# Renormalisation of the Stoner parameter by the +U term

## 1. Premises and conventions

**P1. System.** A periodic crystal at zero temperature, with collinear spins and no spin–orbit coupling. The spin label is $\sigma=\pm1$, also written $\uparrow,\downarrow$. Energies, electron numbers and densities of states (DOS) are per unit cell. $M$ is the number of $\uparrow$ electrons minus the number of $\downarrow$ electrons, and the moment per cell is $\mu_BM$. The magnetisation has the period of the lattice, and the total electron number is fixed.

**P2. Shell.** Each cell contains one correlated shell of angular momentum $l$, with $g=2l+1$ fixed orbitals $|m\rangle$. These are orthonormal within a cell and between cells.

**P3. Functional.** The energy is $E=E_{\rm DFT}+E_U$. Here $E_{\rm DFT}$ is a Kohn–Sham functional with a local or semilocal exchange–correlation term. It is smooth in the spin densities and invariant under spin reversal.

**P4. Interaction.** Two electrons in the shell repel with energy $U$ if their spins are opposite. They repel with energy $U-J$ if their spins are equal and their orbitals differ. $U$ and $J$ are constants, and $\bar U\equiv U-J\ge0$.

**P5. Reference state.** The full functional $E$ has a self-consistent, nonmagnetic, metallic solution. Its total, projected and local densities of states are smooth functions of energy near the Fermi level $E_F$.

Label the Bloch states of the reference by $k$, which includes the band index. The symbol $\sum_k$ is a sum over bands and an average over the Brillouin zone. Let $c_{km}$ be the overlap of the normalised Bloch sum of orbital $m$ with the normalised state $\psi_k$, and define the $g\times g$ matrix

$$(P_k)_{mm'}=c_{km}\,c_{km'}^{*}.$$

$P_k$ is Hermitian and positive semidefinite. Bessel's inequality gives $\mathrm{Tr}\,P_k\le1$. For occupation numbers $f_{k\sigma}$, the occupation matrix of the shell and its trace are

$$\rho^\sigma=\sum_kf_{k\sigma}P_k,\qquad N_\sigma=\mathrm{Tr}\,\rho^\sigma. \tag{1}$$

With the reference eigenvalues $\varepsilon_k$, the total DOS and the projected DOS matrix, both **per spin**, are

$$D_{\rm tot}(\varepsilon)=\sum_k\delta(\varepsilon-\varepsilon_k),\qquad D(\varepsilon)=\sum_k\delta(\varepsilon-\varepsilon_k)\,P_k. \tag{2}$$

Write $D_F=D_{\rm tot}(E_F)>0$ for the number and $D=D(E_F)$ for the matrix. The shell's share of the Fermi-level DOS is

$$w=\frac{\mathrm{Tr}\,D}{D_F},\qquad 0\le w\le1,$$

where the bounds follow from $0\le\mathrm{Tr}\,P_k\le1$.

## 2. The +U term

### Mean-field energy of the shell

Let $n_{i\sigma}$, $i=1,\dots,g$, be the eigenvalues of $\rho^\sigma$. Weight each pair of spin orbitals by the product of its occupations. By P4,

$$E_{\rm int}=U N_\uparrow N_\downarrow+\frac{\bar U}{2}\sum_\sigma\sum_{i\ne j}n_{i\sigma}n_{j\sigma}.$$

The restricted sum is the full sum minus its diagonal, $N_\sigma^2-\sum_in_{i\sigma}^2$. Hence

$$E_{\rm int}=U N_\uparrow N_\downarrow+\frac{\bar U}{2}\sum_\sigma\left[N_\sigma^2-\mathrm{Tr}\,(\rho^\sigma)^2\right]. \tag{3}$$

This form is invariant under unitary changes of the shell basis.

### Double counting

Define $E_U=E_{\rm int}-E_{\rm dc}$. The double-counting term $E_{\rm dc}$ is the part of the shell interaction assigned to $E_{\rm DFT}$. It is taken as (3) at the same $N_\uparrow$ and $N_\downarrow$, with a prescribed value of $\mathrm{Tr}\,(\rho^\sigma)^2$. Two prescriptions are treated.

**Fully localised limit (FLL).** Prescribe the value for occupations 0 or 1. Then $n_{i\sigma}^2=n_{i\sigma}$, so $\mathrm{Tr}\,(\rho^\sigma)^2\to N_\sigma$. With $N=N_\uparrow+N_\downarrow$,

$$E_{\rm dc}^{\rm FLL}=\frac U2N(N-1)-\frac J2\sum_\sigma N_\sigma(N_\sigma-1).$$

Subtraction from (3) leaves

$$E_U^{\rm FLL}=\frac{\bar U}{2}\sum_\sigma\left[N_\sigma-\mathrm{Tr}\,(\rho^\sigma)^2\right]. \tag{4}$$

**Around mean field (AMF).** Prescribe the value for uniform occupations within each spin, $n_{i\sigma}=N_\sigma/g$. Then $\mathrm{Tr}\,(\rho^\sigma)^2\to N_\sigma^2/g$, and

$$E_U^{\rm AMF}=\frac{\bar U}{2}\sum_\sigma\left[\frac{N_\sigma^2}{g}-\mathrm{Tr}\,(\rho^\sigma)^2\right]. \tag{5}$$

### One formula for both

Set $a=0$ for FLL and $a=1$ for AMF. For a Hermitian matrix $X$ define the quadratic form

$$Q_a(X)=\mathrm{Tr}\,X^2-\frac ag\,(\mathrm{Tr}\,X)^2.$$

Equations (4) and (5) become

$$E_U=\frac{\bar U}{2}\sum_\sigma\left[(1-a)\,\mathrm{Tr}\,\rho^\sigma-Q_a(\rho^\sigma)\right]. \tag{6}$$

## 3. Expansion about the nonmagnetic state

### The +U part

In the reference, $\rho^\uparrow=\rho^\downarrow=\rho_0$. Put $\rho^\sigma=\rho_0+\delta\rho^\sigma$ and use

$$Q_a(\rho_0+X)=Q_a(\rho_0)+2\,\mathrm{Tr}(\rho_0X)-\frac{2a}{g}\,\mathrm{Tr}\,\rho_0\,\mathrm{Tr}\,X+Q_a(X).$$

Since (6) is quadratic, its expansion terminates:

$$\delta E_U=\sum_\sigma\mathrm{Tr}(V_0\,\delta\rho^\sigma)-\frac{\bar U}{2}\sum_\sigma Q_a(\delta\rho^\sigma), \tag{7}$$

$$V_0=\bar U\left[\left(\frac{1-a}{2}+\frac ag\,\mathrm{Tr}\,\rho_0\right)\mathbb 1-\rho_0\right]. \tag{8}$$

$V_0$ is the +U potential of the reference and is the same for both spins. The reference Hamiltonian is

$$H_0=H_{\rm KS}+\sum_{\rm cells}\sum_{mm'}|m\rangle\,(V_0)_{mm'}\,\langle m'|,$$

where $H_{\rm KS}$ is the Kohn–Sham Hamiltonian of $E_{\rm DFT}$ at the reference density. Its eigenvalues obey

$$\varepsilon_k=\langle\psi_k|H_{\rm KS}|\psi_k\rangle+\mathrm{Tr}(V_0P_k). \tag{9}$$

Thus $D$ and $D_F$ belong to the nonmagnetic **DFT+U** solution.

### The DFT part

As trial states, keep the orbitals $\psi_k$ and change the occupations by $\delta f_{k\sigma}$. The kinetic energy, the spin densities and $\rho^\sigma$ are linear in these changes. Let $\delta n(\mathbf r)$ be the change of the total density and $s(\mathbf r)$ the spin density.

The kinetic term, the external potential and the first-order Hartree and exchange–correlation terms combine into expectation values of $H_{\rm KS}$. At second order, spin-reversal invariance (P3) forbids a term linear in $s$. Therefore

$$\delta E_{\rm DFT}=\sum_{k\sigma}\delta f_{k\sigma}\langle\psi_k|H_{\rm KS}|\psi_k\rangle+E_c[\delta n]+E_s[s]+\dots \tag{10}$$

Here $E_c$ is quadratic in $\delta n$ and $E_s$ is quadratic in $s$. The dots stand for terms of third and higher order, all even in $s$.

### The sum

By (1), $\mathrm{Tr}(V_0\,\delta\rho^\sigma)=\sum_k\delta f_{k\sigma}\mathrm{Tr}(V_0P_k)$. Add (7) and (10) and use (9):

$$\delta E=\sum_{k\sigma}\varepsilon_k\,\delta f_{k\sigma}+E_c[\delta n]+E_s[s]-\frac{\bar U}{2}\sum_\sigma Q_a(\delta\rho^\sigma)+\dots \tag{11}$$

The linear part of the +U term has been absorbed into the band energy, the first sum. Its quadratic part remains as a separate term.

## 4. Rigid spin splitting

**P6. Trial family.** Each spin fills the reference bands up to its own level $\mu_\sigma$. Spin $\sigma$ gains $q=\sigma M/2$ electrons.

This conserves the electron number and gives the moment $M$. The same occupations result from shifting all $\uparrow$ bands rigidly against all $\downarrow$ bands by $\mu_\uparrow-\mu_\downarrow$ and filling to a common level. The terms of (11) are now evaluated to order $M^2$.

### Filling level

Define $\mu(q)$ by

$$\int_{E_F}^{\mu(q)}D_{\rm tot}(\varepsilon)\,d\varepsilon=q.$$

Differentiation gives $\mu'(q)=1/D_{\rm tot}(\mu)$, with $\mu(0)=E_F$. So

$$\mu_\sigma=E_F+\frac{\sigma M}{2D_F}+O(M^2).$$

### Band energy

Adding $q$ electrons to one spin costs

$$W(q)=\int_{E_F}^{\mu(q)}\varepsilon\,D_{\rm tot}(\varepsilon)\,d\varepsilon.$$

By the chain rule $W'(q)=\mu(q)$, hence $W''(0)=1/D_F$. In the sum over spins the odd powers of $q$ cancel:

$$\sum_{k\sigma}\varepsilon_k\,\delta f_{k\sigma}=W\!\left(\frac M2\right)+W\!\left(-\frac M2\right)=\frac{M^2}{4D_F}+O(M^4). \tag{12}$$

The slope of the DOS does not enter at order $M^2$.

### Charge and spin densities

Let $D(\mathbf r)=\sum_k\delta(E_F-\varepsilon_k)|\psi_k(\mathbf r)|^2$ be the local DOS at $E_F$, normalised so that its integral over a cell is $D_F$. The density of spin $\sigma$ changes by $\sigma M D(\mathbf r)/(2D_F)$ at first order. The first-order changes cancel in the sum over spins and add in the difference:

$$\delta n=O(M^2),\qquad s(\mathbf r)=M\,\frac{D(\mathbf r)}{D_F}+O(M^3).$$

Consequently $E_c=O(M^4)$. The leading omitted terms in (11), of the types $\delta n\,s^2$ and $s^4$, are also $O(M^4)$.

The spin density has a fixed shape and amplitude $M$, so $E_s$ is proportional to $M^2$ at leading order. This defines the **Stoner parameter** $I$ of the underlying functional:

$$E_s=-\frac{I M^2}{4}+O(M^4). \tag{13}$$

### Occupation matrix

From (1) and (2),

$$\delta\rho^\sigma=\int_{E_F}^{\mu_\sigma}D(\varepsilon)\,d\varepsilon.$$

Its derivative with respect to $q$ is $D(\mu)/D_{\rm tot}(\mu)$, which equals $D/D_F$ at $q=0$. Thus

$$\delta\rho^\sigma=\frac{\sigma M}{2}\,\frac{D}{D_F}+M^2C+O(M^3), \tag{14}$$

with a spin-independent matrix $C$.

The term $M^2C$ contributes at order $M^2$ to $\mathrm{Tr}(V_0\,\delta\rho^\sigma)$. That contribution is already contained in (12), through (9). In $Q_a$, the cross term between the two parts of (14) is proportional to $\sigma M^3$ and cancels between the spins. Each spin then contributes $M^2Q_a(D)/(4D_F^2)$, and

$$-\frac{\bar U}{2}\sum_\sigma Q_a(\delta\rho^\sigma)=-\frac{M^2}{4}\,\frac{\bar U\,Q_a(D)}{D_F^2}+O(M^4). \tag{15}$$

## 5. The renormalised Stoner parameter

Equation (15) has the form of (13). Insert (12), (13) and (15) into (11):

$$\boxed{\;\delta E=\frac{M^2}{4}\left[\frac1{D_F}-(I+\Delta I)\right]+O(M^4)\;} \tag{16}$$

with $\Delta I=\bar U\,Q_a(D)/D_F^2$. Written out for the two double countings,

$$\boxed{\;\Delta I_{\rm FLL}=(U-J)\,\frac{\mathrm{Tr}\,D^2}{D_F^2}\;} \tag{17}$$

$$\boxed{\;\Delta I_{\rm AMF}=\frac{U-J}{D_F^2}\left[\mathrm{Tr}\,D^2-\frac{(\mathrm{Tr}\,D)^2}{2l+1}\right]\;} \tag{18}$$

These hold under P1–P6. Both depend on the DOS through the ratio $D/D_F$, which describes the orbital composition of the states at $E_F$.

### Signs and bounds

$D$ is a sum of positive semidefinite matrices with non-negative weights, so its eigenvalues $d_i$ are non-negative. In terms of them,

$$Q_0(D)=\sum_id_i^2,\qquad Q_1(D)=\frac1g\sum_{i<j}(d_i-d_j)^2.$$

The second identity follows from $\sum_{i<j}(d_i-d_j)^2=g\sum_id_i^2-(\sum_id_i)^2$. With $\bar U\ge0$, **both corrections are non-negative**.

For $\bar U>0$, the FLL correction vanishes if and only if $D=0$. The AMF correction vanishes if and only if $D$ is proportional to the unit matrix, that is, when all $d_i$ are equal.

Non-negative $d_i$ also satisfy $\sum_id_i^2\le(\sum_id_i)^2=w^2D_F^2$. Together with $Q_1\ge0$ this gives

$$\frac{\bar Uw^2}{g}\le\Delta I_{\rm FLL}\le\bar Uw^2,\qquad 0\le\Delta I_{\rm AMF}\le\bar Uw^2\left(1-\frac1g\right).$$

The lower bounds are reached for equal $d_i$. The upper bounds are reached when a single $d_i$ is nonzero.

### Difference between the two forms

Subtract (18) from (17):

$$\Delta I_{\rm FLL}-\Delta I_{\rm AMF}=\frac{\bar Uw^2}{g}. \tag{19}$$

Here both are evaluated with the same $D$ and $D_F$. The origin of this term is visible in (4) and (5), whose difference is $(\bar U/2)\sum_\sigma(N_\sigma-N_\sigma^2/g)$. Put $N_\sigma=(N+\sigma M_{\rm sh})/2$, with the shell moment $M_{\rm sh}$. The moment-dependent part of the difference is $-\bar UM_{\rm sh}^2/(4g)$. The trace of (14) gives $M_{\rm sh}=wM$ at first order, which reproduces (19).

So FLL lowers the energy of a spin polarisation spread uniformly over the shell. AMF assigns no quadratic energy to that polarisation, because $Q_1(\mathbb 1)=0$.

## 6. Instability criterion

The curvature of (16) at $M=0$ changes sign at

$$\boxed{\;(I+\Delta I)\,D_F=1\;} \tag{20}$$

Below this threshold the nonmagnetic state is a local minimum within the family P6. Above it, a small rigid splitting lowers the energy.

Below the threshold, add the Zeeman energy $-\mu_BBM$ of a weak field $B$ and minimise over $M$:

$$\frac M2\left[\frac1{D_F}-I-\Delta I\right]=\mu_BB.$$

The spin susceptibility per cell within P6 is therefore

$$\chi\equiv\mu_B\frac{\partial M}{\partial B}=\frac{2\mu_B^2D_F}{1-(I+\Delta I)D_F}. \tag{21}$$

It is the Pauli value $2\mu_B^2D_F$ times the enhancement factor $[1-(I+\Delta I)D_F]^{-1}$.

The inequality $\Delta I\ge0$ does not imply that +U raises the product in (20). The potential (8) enters $H_0$, so $D_F$ itself depends on $\bar U$. Let $D_F^{(0)}$ be the DOS at $\bar U=0$, and suppose $I$ is unchanged. Then, for $I>0$, the +U term lowers the product if and only if

$$\frac{D_F}{D_F^{(0)}}<\frac{I}{I+\Delta I}. \tag{22}$$

## 7. Orbital-dependent splitting

P6 selects one direction in the space of trial states. A negative curvature along that direction proves instability against the whole space. A positive curvature leaves the other directions open. Hence $(I+\Delta I)D_F>1$ is a **sufficient** condition for instability. The following model shows what the other directions add.

**P7. Sheet model, replacing P6.** The Fermi surface consists of $g$ sheets. Sheet $i$ has DOS $\nu_i>0$ per spin, and its states have $P_k=w\,|i\rangle\langle i|$. Each sheet is split rigidly with its own moment $M_i$, and $M=\sum_iM_i$. Equation (13) is assumed to hold with the same $I$ for any set of $M_i$.

Then $D_F=\sum_i\nu_i$ and $d_i=w\nu_i$. Applied to each sheet, (12) gives the band energy $M_i^2/(4\nu_i)$. At first order $\delta\rho^\sigma$ is diagonal, with entries $\sigma wM_i/2$. With $u=\bar Uw^2$, equation (11) becomes, at second order,

$$4\,\delta E=\sum_i\left(\frac1{\nu_i}-u\right)M_i^2-\left(I-\frac{au}{g}\right)M^2. \tag{23}$$

The choice $M_i=M\nu_i/D_F$ is the rigid splitting and returns (16).

Assume $u\nu_i<1$ for all $i$, and define the positive quantities

$$S_i=\frac{\nu_i}{1-u\nu_i},\qquad S=\sum_iS_i.$$

Completing the square in the first sum of (23) gives

$$\sum_i\frac{M_i^2}{S_i}=\frac{M^2}{S}+\sum_i\frac1{S_i}\left(M_i-\frac{S_i}{S}M\right)^2.$$

At fixed $M$ the minimum lies at $M_i=MS_i/S$. The minimised energy has the form (16), with $\Delta I$ replaced by the relaxed value

$$\Delta I_{\rm rel}=\frac1{D_F}-\frac1S-\frac{au}{g}. \tag{24}$$

The model becomes unstable at $(I+\Delta I_{\rm rel})D_F=1$, which is

$$\left(I-\frac{au}{g}\right)S=1. \tag{25}$$

A minimum cannot exceed the value at the rigid choice, so $\Delta I_{\rm rel}\ge\Delta I$. For $u>0$, equality requires $S_i\propto\nu_i$, that is, equal $\nu_i$.

Expand $S=D_F+u\sum_i\nu_i^2+u^2\sum_i\nu_i^3+O(u^3)$ and invert the series:

$$\Delta I_{\rm rel}=\Delta I+\frac{u^2}{D_F^3}\left[D_F\sum_i\nu_i^3-\Big(\sum_i\nu_i^2\Big)^2\right]+O(u^3). \tag{26}$$

Thus (17) and (18) are the terms of first order in $\bar U$, at fixed DOS, of the relaxed result. By (24), the relaxation gain $\Delta I_{\rm rel}-\Delta I$ is the same for FLL and AMF.

## 8. Illustration: a model of FeAl

Take a cell with one Fe and one Al atom, and let the correlated shell be the Fe $3d$ shell, so $l=2$ and $g=5$. Assume that the Fe site and the reference state have cubic symmetry.

The shell then splits into two inequivalent irreducible representations, $e_g$ (two orbitals) and $t_{2g}$ (three orbitals). $D$ commutes with the site symmetry operations. By Schur's lemma it is a multiple of the unit matrix in each block. If $x$ is the $e_g$ share of $\mathrm{Tr}\,D$, the eigenvalues are

$$d_e=\frac{x\,wD_F}{2},\qquad d_t=\frac{(1-x)\,wD_F}{3}.$$

So $\mathrm{Tr}\,D^2=w^2D_F^2\,[x^2/2+(1-x)^2/3]$. Complete the square in $x$ and insert into (17) and (18):

$$\Delta I_{\rm AMF}=\frac56\,\bar Uw^2\left(x-\frac25\right)^2,\qquad \Delta I_{\rm FLL}=\Delta I_{\rm AMF}+\frac{\bar Uw^2}{5}. \tag{27}$$

All parameters below are assumed. The results are those of the model and are not data for the compound.

| Assumed parameter | Value |
|---|---|
| Stoner parameter $I$ | 0.7 eV |
| DOS $D_F$ per spin and cell | 1.25 eV$^{-1}$ |
| Shell share $w$ | 0.8 |
| $e_g$ share $x$ | 0.2 |
| $U$ | 3 eV |
| $J$ | 1 eV |

The same $I$, $D_F$, $w$ and $x$ are assumed for both double countings and for every $\bar U$, which isolates the effect of $\Delta I$.

These inputs give $\bar U=$ 2.0 eV, $d_t=$ 0.267 eV$^{-1}$ and $d_e=$ 0.100 eV$^{-1}$. In the sheet model $\nu_i=d_i/w$. The largest $u\nu_i$ is 0.427, below 1, so (24) applies.

The critical $\bar U$ for rigid splitting follows from (20) and the linearity of $\Delta I$ in $\bar U$:

$$\bar U_c=\left(\frac1{D_F}-I\right)\frac{D_F^2}{Q_a(D)}.$$

The relaxed critical value is the root of (25) in the range $u\nu_i<1$.

| Quantity | FLL | AMF |
|---|---|---|
| $\Delta I$ (eV), from (27) | 0.299 | 0.0427 |
| $(I+\Delta I)D_F$ | 1.25 | 0.928 |
| $\bar U_c$ (eV), rigid | 0.67 | 4.7 |
| $\Delta I_{\rm rel}$ (eV), from (24) | 0.310 | 0.0542 |
| $(I+\Delta I_{\rm rel})D_F$ | 1.26 | 0.943 |
| $\bar U_c$ (eV), relaxed | 0.66 | 3.1 |

Without the +U term, $ID_F=$ 0.875. The nonmagnetic state is then locally stable against rigid splitting, with an enhancement factor of 8.0.

With FLL the product exceeds 1, and the nonmagnetic state is unstable. The uniform term (19) supplies 0.256 eV, more than half of $\Delta I_{\rm FLL}$.

With AMF the product stays below 1 for both rigid and relaxed splitting. The nonmagnetic state remains locally stable against these two kinds of splitting, and the enhancement factor in (21) rises to 14. Relaxation lowers the critical $\bar U$ by 33 % for AMF and by 1.1 % for FLL.

The two FLL curves in the figure cross the threshold almost together, near 0.67 eV, whereas the relaxed AMF curve crosses it at 3.1 eV, well before the rigid one reaches it at the right edge. The curves are the products $(I+\Delta I)D_F$ and $(I+\Delta I_{\rm rel})D_F$ against $\bar U$ in the range $u\nu_i<1$, with $I$, $D_F$, $w$ and $x$ fixed at the assumed values. The relaxation gain is the same for both double countings, but it starts at second order in $\bar U$ and so matters far more for the slowly rising AMF product.

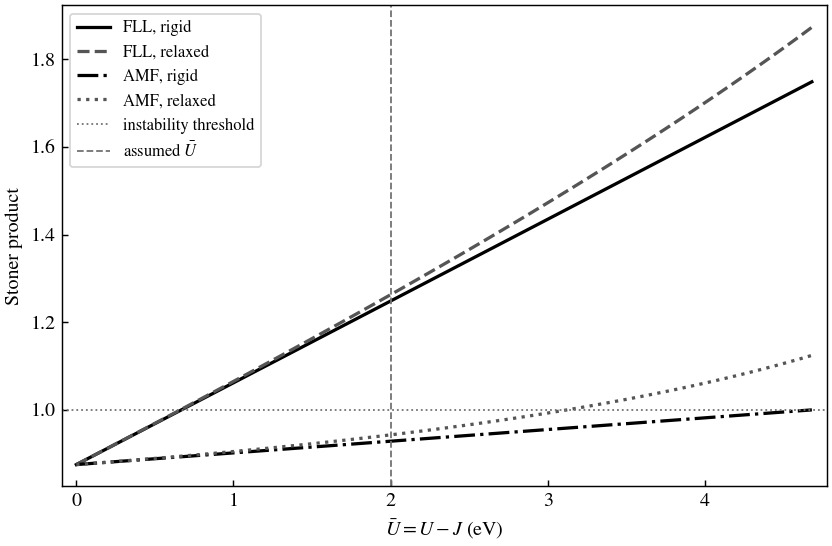

Finally, let $D_F$ respond to the potential (8), with $I$, $w$ and $x$ fixed. By (22), the +U term lowers the Stoner product once $D_F$ falls by more than 5.7 % from its value at $\bar U=0$ for AMF, or by more than 30 % for FLL.